STAIRCASE CORRECTION TO THE EQUIVALENT STRESS TIME OF A RAMP

Premises and notation

I write V for the voltage across the oxide and D for the accumulated damage. The damage rate depends on the present voltage alone:

dD/dt = A exp(γV), with A > 0 and γ > 0.

Damage adds up without recovery, and A and γ stay constant during the stress. The equivalent stress time at a reference voltage Vs is the time at constant Vs that produces the same damage:

t_eq(Vs) = D / [A exp(γVs)].

The staircase has equal steps ΔV > 0 and equal dwells τ, and the voltage changes instantaneously between levels. Its mean rate is r = ΔV/τ, one step per dwell. I abbreviate x = γΔV. The last level is V_f, and its dwell is completed unless I say otherwise.

PROBLEM 1. The linear ramp

A ramp rises at constant rate r for a time T and ends at V_f. Find its damage and its equivalent stress time at V_f. What remains when the ramp is long?

Solution

I count time backwards from the end. At a time s before the end the voltage is V_f − rs, so

D_ramp = A ∫₀ᵀ exp[γ(V_f − rs)] ds
= A exp(γV_f) [1 − exp(−γrT)] / (γr).

Dividing by the damage rate at V_f gives

t_eq,ramp(V_f) = [1 − exp(−γrT)] / (γr).

The product rT is the voltage span of the ramp. When γrT → ∞, the exponential vanishes and

t_eq,ramp(V_f) → 1/(γr).

A long ramp therefore does the damage of a constant stress at its end voltage lasting 1/(γr). During that time the ramp climbs by 1/γ, the voltage interval over which the damage rate changes by a factor e. The starting voltage has dropped out.

PROBLEM 2. One dwell against the piece of ramp it replaces

During one dwell the staircase sits at a level U for a time τ. In the same time a ramp of rate r = ΔV/τ climbs from U − ΔV to U. Find the ratio of the two damages, and show that it exceeds 1 and grows with x.

Solution

The dwell does the damage

D_dwell = Aτ exp(γU).

For the piece of ramp I use Problem 1 with end voltage U and duration τ. Since γrτ = γΔV = x,

D_piece = A exp(γU) [1 − exp(−x)] / (γr)
= Aτ exp(γU) [1 − exp(−x)] / x.

The second line uses 1/(γr) = τ/x. The ratio is

C(x) = D_dwell / D_piece = x / [1 − exp(−x)].

The level U has cancelled, so every dwell of the staircase has the same ratio to its own piece of ramp.

For x > 0 the inequality exp(−x) > 1 − x gives 1 − exp(−x) < x, hence C > 1. This agrees with the geometry: the ramp stays below U until the last instant of the piece, while the staircase spends the whole dwell at U.

The derivative is

dC/dx = exp(−x) [exp(x) − 1 − x] / [1 − exp(−x)]².

Its bracket in the numerator is positive for x > 0, so C grows steadily with x. The two limits are C → 1 for x → 0 and C/x → 1 for x → ∞.

PROBLEM 3. The whole staircase

A staircase has N levels and ends with a full dwell at V_f. Sum its damage and compare it with a linear ramp of rate ΔV/τ ending at V_f. How does the answer depend on where the ramp starts?

Solution

Counted downwards from the last, the levels are V_f − kΔV with k = 0, 1, …, N − 1. Each lasts τ, so the damage is a geometric sum:

D_stair = Aτ exp(γV_f) Σ exp(−kx)
= Aτ exp(γV_f) [1 − exp(−Nx)] / [1 − exp(−x)].

First I let the ramp last as long as the staircase, T = Nτ. It then starts at V_f − NΔV, one step below the first level. With γrT = Nx, Problem 1 gives

D_ramp = Aτ exp(γV_f) [1 − exp(−Nx)] / x.

The brackets containing N cancel in the ratio:

D_stair / D_ramp = x / [1 − exp(−x)] = C(x).

With this matched start the result holds for every N ≥ 1, as Problem 2 requires: if each dwell has the same ratio to its piece, so do the sums.

Next I let the ramp start at the first level itself, V_f − (N − 1)ΔV, with N ≥ 2 and the same rate. Its span is shorter by one step, and

D_stair / D_ramp = C(x) [1 − exp(−Nx)] / [1 − exp(−(N − 1)x)].

The additional factor tends to 1 as Nx → ∞ at fixed x. For a long staircase the choice of start thus drops out, and the equivalent stress time at the last level is

t_eq,stair(V_f) = τ / [1 − exp(−x)] = C(x) / (γr).

This is the staircase correction: I multiply the ramp's 1/(γr) by γΔV/[1 − exp(−γΔV)]. Changing the reference voltage multiplies both equivalent times by the same exponential, so C is also the ratio of equivalent times at any other Vs.

PROBLEM 4. Why the last dwell must be full

A long staircase is interrupted after a fraction f of its last dwell at V_f, with 0 ≤ f ≤ 1. Find its damage relative to a long ramp of rate ΔV/τ ending at V_f. At which fraction are the two equal?

Solution

The last level now contributes f instead of 1 to the sum, while all earlier dwells are complete:

D_stair = Aτ exp(γV_f) [f + exp(−x) + exp(−2x) + …]
= Aτ exp(γV_f) {f + 1/[exp(x) − 1]}.

The long ramp does Aτ exp(γV_f)/x. The ratio is

C_f(x) = x {f + 1/[exp(x) − 1]}.

At f = 1 the braces become exp(x)/[exp(x) − 1] = 1/[1 − exp(−x)], and C(x) returns. At f = 0 the ratio is x/[exp(x) − 1] = exp(−x) C(x), which is less than 1. An interruption at the start of the last dwell therefore reverses the direction of the correction.

Setting C_f = 1 gives the fraction of equal damage:

f* = 1/x − 1/[exp(x) − 1].

To locate it I write 1/[exp(x) − 1] = [coth(x/2) − 1]/2, which turns the result into

f* = 1/2 − [coth(x/2) − 2/x]/2.

For y > 0, tanh y < y and hence coth y > 1/y. With y = x/2 the bracket is positive, so f* < 1/2. Since exp(x) − 1 > x, f* is also positive. The staircase has caught up with the completed ramp before the middle of its last dwell.

The damage ratio climbs above 1 with growing step when the last dwell is full and falls below 1 when that dwell is missing; with half the dwell it still lies above 1, but closer to it than with the full dwell. The curves show C_f(x) for a long staircase against x = γΔV, with f held at 1, 1/2 and 0, and the horizontal line marks equal damage.

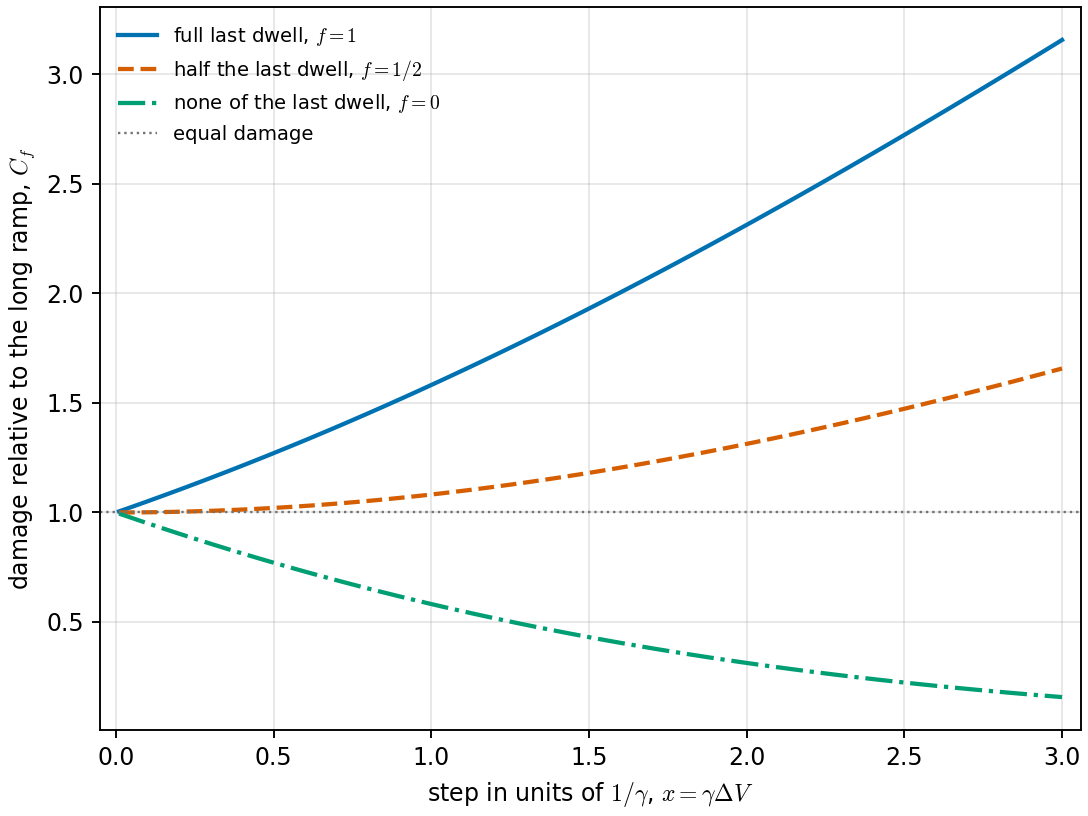

PROBLEM 5. The correction as a voltage shift

A long ramp of the same rate r is to do the same damage as a long staircase ending with a full dwell at V_f. By how much, δ, must the ramp's end voltage exceed V_f? Find δ for small x. Then find the largest step for which the correction factor does not exceed a chosen c > 1.

Solution

Raising the end voltage of a long ramp by δ multiplies its damage by exp(γδ). I need exp(γδ) = C(x), so

δ = (1/γ) ln{x / [1 − exp(−x)]}.

I split off half a step by writing 1 − exp(−x) = 2 exp(−x/2) sinh(x/2). Then

C(x) = exp(x/2) (x/2) / sinh(x/2),

δ = ΔV/2 − (1/γ) ln[sinh(x/2) / (x/2)].

Since sinh y > y for y > 0, the logarithm is positive and δ < ΔV/2. Since C > 1, δ > 0. The equivalent ramp thus ends above the last level, by less than half a step.

For small y, ln(sinh y / y) = y²/6 + O(y⁴). With y = x/2,

δ = ΔV/2 − γ(ΔV)²/24 + O(γ³(ΔV)⁴).

The leading term comes from the mean voltage: during each dwell the staircase lies on average ΔV/2 above its piece of ramp. The second term comes from the curvature of the exponential.

For the largest step I solve C(x) = c. Because C increases with x, there is one positive solution. The condition reads x = c[1 − exp(−x)]. With w = x − c it becomes

w exp(w) = −c exp(−c).

One root is w = −c, which means x = 0 and is not the solution I seek. The other root lies between −1 and 0 and belongs to the principal branch W₀ of the Lambert function. Therefore

ΔV_max = [c + W₀(−c exp(−c))] / γ.

PROBLEM 6. Extracting γ from a series of staircases

Failure occurs at a fixed damage D_c. For each staircase, V_b is the last level whose full dwell brings the damage to exactly D_c. The starting level may be shifted by a fraction of a step to meet this condition, and every staircase is long. Find dV_b/d ln r when r is varied (a) through τ at fixed ΔV and (b) through ΔV at fixed τ. What does the ramp formula make of the two slopes?

Solution

From Problem 3 the failure condition is

Aτ exp(γV_b) / [1 − exp(−γΔV)] = D_c,

or

γV_b = ln(D_c/A) − ln τ + ln[1 − exp(−γΔV)].

For a long linear ramp, Problem 1 gives γV_b = ln(D_cγr/A). Its slope is dV_b/d ln r = 1/γ, so ramp analysis takes the reciprocal slope as γ.

(a) At fixed ΔV, d ln r = −d ln τ. The last term of γV_b is constant, and

dV_b/d ln r = 1/γ.

The reciprocal slope is the true γ. The staircase correction shifts all the values of V_b equally and leaves the slope unchanged.

(b) At fixed τ, d ln r = d ln ΔV. I differentiate the last term:

m = dV_b/d ln r = ΔV exp(−x) / [1 − exp(−x)] = ΔV / [exp(x) − 1].

Ramp analysis would assign

γ_app = 1/m = γ [exp(x) − 1] / x.

Since exp(x) − 1 > x, γ_app exceeds γ. The error follows from the correction itself: C changes from one staircase to the next when ΔV does.

The slope m can nevertheless be inverted without approximation. From exp(x) = 1 + ΔV/m,

γ = (1/ΔV) ln(1 + ΔV/m).

Here m is the local slope at the step ΔV.

PROBLEM 7. A gate oxide on SiC: the correction

A model gate oxide on SiC is 50 nm thick. It is stressed in steps of 0.5 V with a dwell of 1 s. The staircase has 90 levels, the first one step above zero, and ends with a full dwell. The damage rate is proportional to exp(κE), where E = V/t_ox is the oxide field and κ = 30 nm/V is an assumed field-acceleration parameter. Find the correction factor, the equivalent stress time at the last level and the equivalent ramp's end voltage. Which step would keep the factor at 1.05?

Solution

The exponent is κV/t_ox, so

γ = κ/t_ox = 0.600 V⁻¹,
x = γΔV = 0.300.

The staircase correction is

C = x/[1 − exp(−x)] = 1.157.

In this model the staircase does 15.7 per cent more damage than the linear ramp of the same mean rate.

The last level is V_f = NΔV = 45 V, which corresponds to a field of 0.900 V/nm. The mean rate is r = 0.500 V/s. The matched ramp starts at zero volts, one step below the first level. For this span exp(−Nx) = 1.9 × 10⁻¹², and I drop it beside 1. The equivalent stress times at V_f are then

linear ramp: 1/(γr) = 3.333 s,
staircase: τ/[1 − exp(−x)] = 3.858 s.

Their ratio is C. The last dwell contributes the fraction 1 − exp(−x) = 0.259 of the staircase's damage, and all the lower levels together contribute the rest.

The voltage shift from Problem 5 is

δ = (1/γ) ln C = 0.2438 V.

A linear ramp of the same rate would have to end at 45.244 V to do the same damage. The two-term expansion ΔV/2 − γ(ΔV)²/24 gives 0.2437 V for the shift.

If the staircase is interrupted during its last dwell, the damage equals that of the completed ramp at the fraction f* = 0.475 of the dwell, or 0.475 s after the last step.

For a factor c = 1.05, the Lambert formula gives

ΔV_max = 0.164 V.

This limit contains γ and c but not the dwell. At fixed ΔV a longer dwell lengthens the equivalent times of the staircase and the ramp in the same proportion.

PROBLEM 8. The same oxide: projection to a lower voltage

The staircase of Problem 7 ends in failure at the completion of its last dwell. The exponential law with the same γ is taken to hold down to V_u = 20 V. Project the time to failure at constant V_u. Then find the projection obtained by a ramp analysis that (a) knows the true γ, or (b) takes γ from the local slope of a series with fixed dwell and varied step, evaluated at ΔV = 0.5 V.

Solution

Failure occurs at the same damage, so I need the equivalent stress time at V_u. From V_f down to V_u the damage rate falls by exp[γ(V_f − V_u)], hence

t_u = [C/(γr)] exp[γ(V_f − V_u)] = 1.26 × 10⁷ s.

(a) With the true γ, the ramp analysis omits C and gives

t_u,ramp = [1/(γr)] exp[γ(V_f − V_u)] = 1.09 × 10⁷ s.

This is too short by the factor C = 1.157. The voltage extrapolation leaves that factor unchanged.

(b) The fixed-dwell series has the local slope

m = ΔV/[exp(x) − 1] = 1.43 V

per unit of ln r. Ramp analysis turns it into

γ_app = 1/m = 0.700 V⁻¹,

against the model's 0.600 V⁻¹. The resulting projection is

t_app = [1/(γ_app r)] exp[γ_app(V_f − V_u)] = 1.13 × 10⁸ s.

To compare it with t_u I use γ_app C/γ = {[exp(x) − 1]/x} · {x/[1 − exp(−x)]} = exp(x). Thus

t_app/t_u = exp[(γ_app − γ)(V_f − V_u) − x] = 8.96.

The projected time is now too long by this factor. The omitted C shortens the projection, but the excess in γ_app is multiplied by the whole extrapolation distance V_f − V_u and outweighs it here.

The remedy uses the same data. Inserting m into γ = (1/ΔV) ln(1 + ΔV/m) returns 0.600 V⁻¹. With this γ and the factor

γΔV/[1 − exp(−γΔV)] = 1.157,

the staircase yields the projected time t_u = 1.26 × 10⁷ s for the model oxide.